# Step-height reduction on a pad that stiffens

**Problem.** A copper overburden has a step $h_0=$ 500 nm over wide trenches. Raised areas cover a fixed fraction $\rho=$ 0.4, and copper covers the whole surface throughout. The nominal pressure is $P_0=$ 16 kPa and the target step is $h_f=$ 20 nm. The local removal rate is $KP/P_0$, with an assumed blanket rate $K=$ 10 nm/s. The pad is a bed of independent springs on a level, rigid backing, with an assumed stiffness $k=$ 200 Pa/nm (pressure per compression).

Find the planarisation time for linear springs, then the first correction when linearity is dropped.

## (a) Linear springs

Let $w_u$ and $w_d$ be the pad compressions over raised and down areas. In full contact $w_u-w_d=h$. **Linearity enters here**: $P=kw$ gives $P_u-P_d=kh$. With the load balance $\rho P_u+(1-\rho)P_d=P_0$,

$$P_d=P_0-\rho kh,\qquad h_c=\frac{P_0}{\rho k},$$

where $h_c$ is the step at which $P_d$ reaches zero. Hence

$$-\frac{dh}{dt}=\begin{cases}K/\rho, & h>h_c\\ Kh/(\rho h_c), & h<h_c.\end{cases}$$

Both rates equal $K/\rho$ at $h_c$. For $h_0>h_c>h_f$, integration gives

$$t_0=\frac{\rho}{K}\left[h_0-h_c+h_c\ln\frac{h_c}{h_f}\right].$$

Here $h_c=$ 200 nm and $t_0=$ 30.4 s.

## (b) Stiffening springs

Replace the spring law by

$$P=kw\left(1+\frac{w}{\ell}\right),$$

with the same $k$ and an assumed stiffening length $\ell=$ 4000 nm. Work to first order in $1/\ell$.

**Contact height.** At first touch $w_d=0$ and $w_u=h_c'$, so $kh_c'(1+h_c'/\ell)=P_0/\rho$ and

$$h_c'\simeq h_c-\frac{h_c^2}{\ell}.$$

**Rate after contact.** The pressure difference is now $kh(1+s/\ell)$, with $s=w_u+w_d$. The zeroth-order balance gives $w_d=\rho(h_c-h)$, hence

$$s\simeq 2\rho h_c+(1-2\rho)h,\qquad -\frac{dh}{dt}=\frac{Kh}{\rho h_c}\left(1+\frac{s}{\ell}\right).$$

**Time.** The lower contact height lengthens the first stage by $\rho h_c^2/(K\ell)$ and shortens the second by the same amount, so these changes cancel. The change in rate remains:

$$\delta t=-\frac{\rho h_c}{K\ell}\int_{h_f}^{h_c}\frac{s}{h}\,dh$$

$$\boxed{\delta t=-\frac{\rho h_c^2}{K\ell}\left[2\rho\ln\frac{h_c}{h_f}+(1-2\rho)\left(1-\frac{h_f}{h_c}\right)\right]}$$

## (c) Size of the correction

The first-order shortening is 0.809 s, or 2.66 % of $t_0$.

**Check without expansion.** Solving the load balance for $w_d$ and taking the root with $w_d\ge0$ gives

$$1+\frac{s}{\ell}=(1-2\rho)\frac{h}{\ell}+\sqrt{1+\frac{4\rho h_c}{\ell}-\frac{4\rho(1-\rho)h^2}{\ell^2}},$$

$$h_c'=\frac{\ell}{2}\left(\sqrt{1+\frac{4h_c}{\ell}}-1\right).$$

Numerical integration with these expressions gives:

| Quantity | Linear | Stiffening, unexpanded |
|---|---:|---:|
| Contact height (nm) | 200 | 191 |
| Planarisation time (s) | 30.4 | 29.7 |

The unexpanded shortening is 0.749 s; the first-order formula overstates it by 8.0 %. These values belong to the model with the assumed $K$, $k$ and $\ell$.

How well does the first-order formula hold when the pad stiffens more strongly, that is, when $\ell$ is shorter? The plot shows the shortening relative to linear springs against $\ell$, from the formula and without expansion, with $h_0=$ 500 nm, $h_f=$ 20 nm, $P_0=$ 16 kPa, $\rho=$ 0.4, $K=$ 10 nm/s and $k=$ 200 Pa/nm held fixed. The two curves nearly meet at large $\ell$ and separate as $\ell$ falls, with the first-order formula always giving the larger shortening.

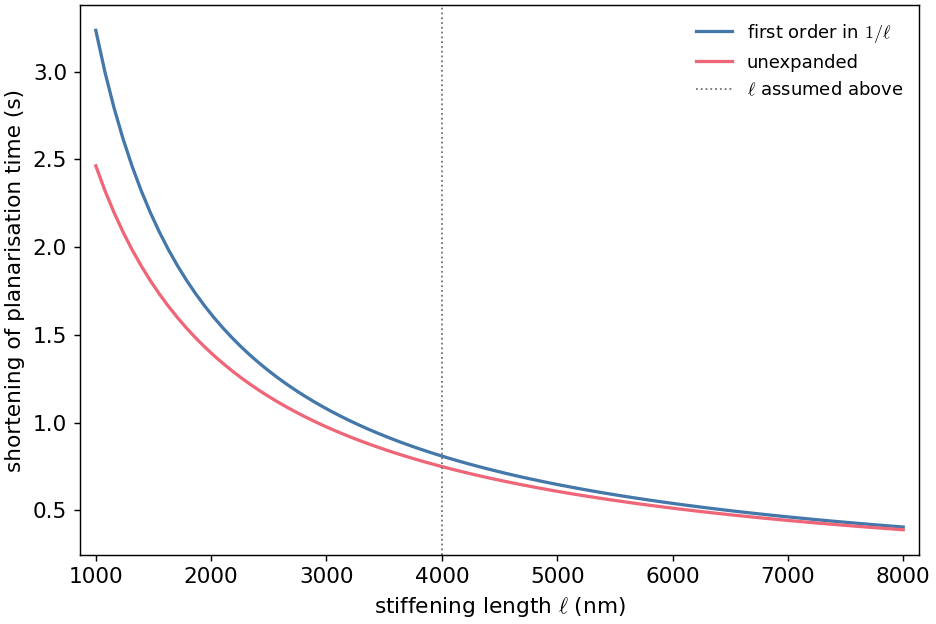

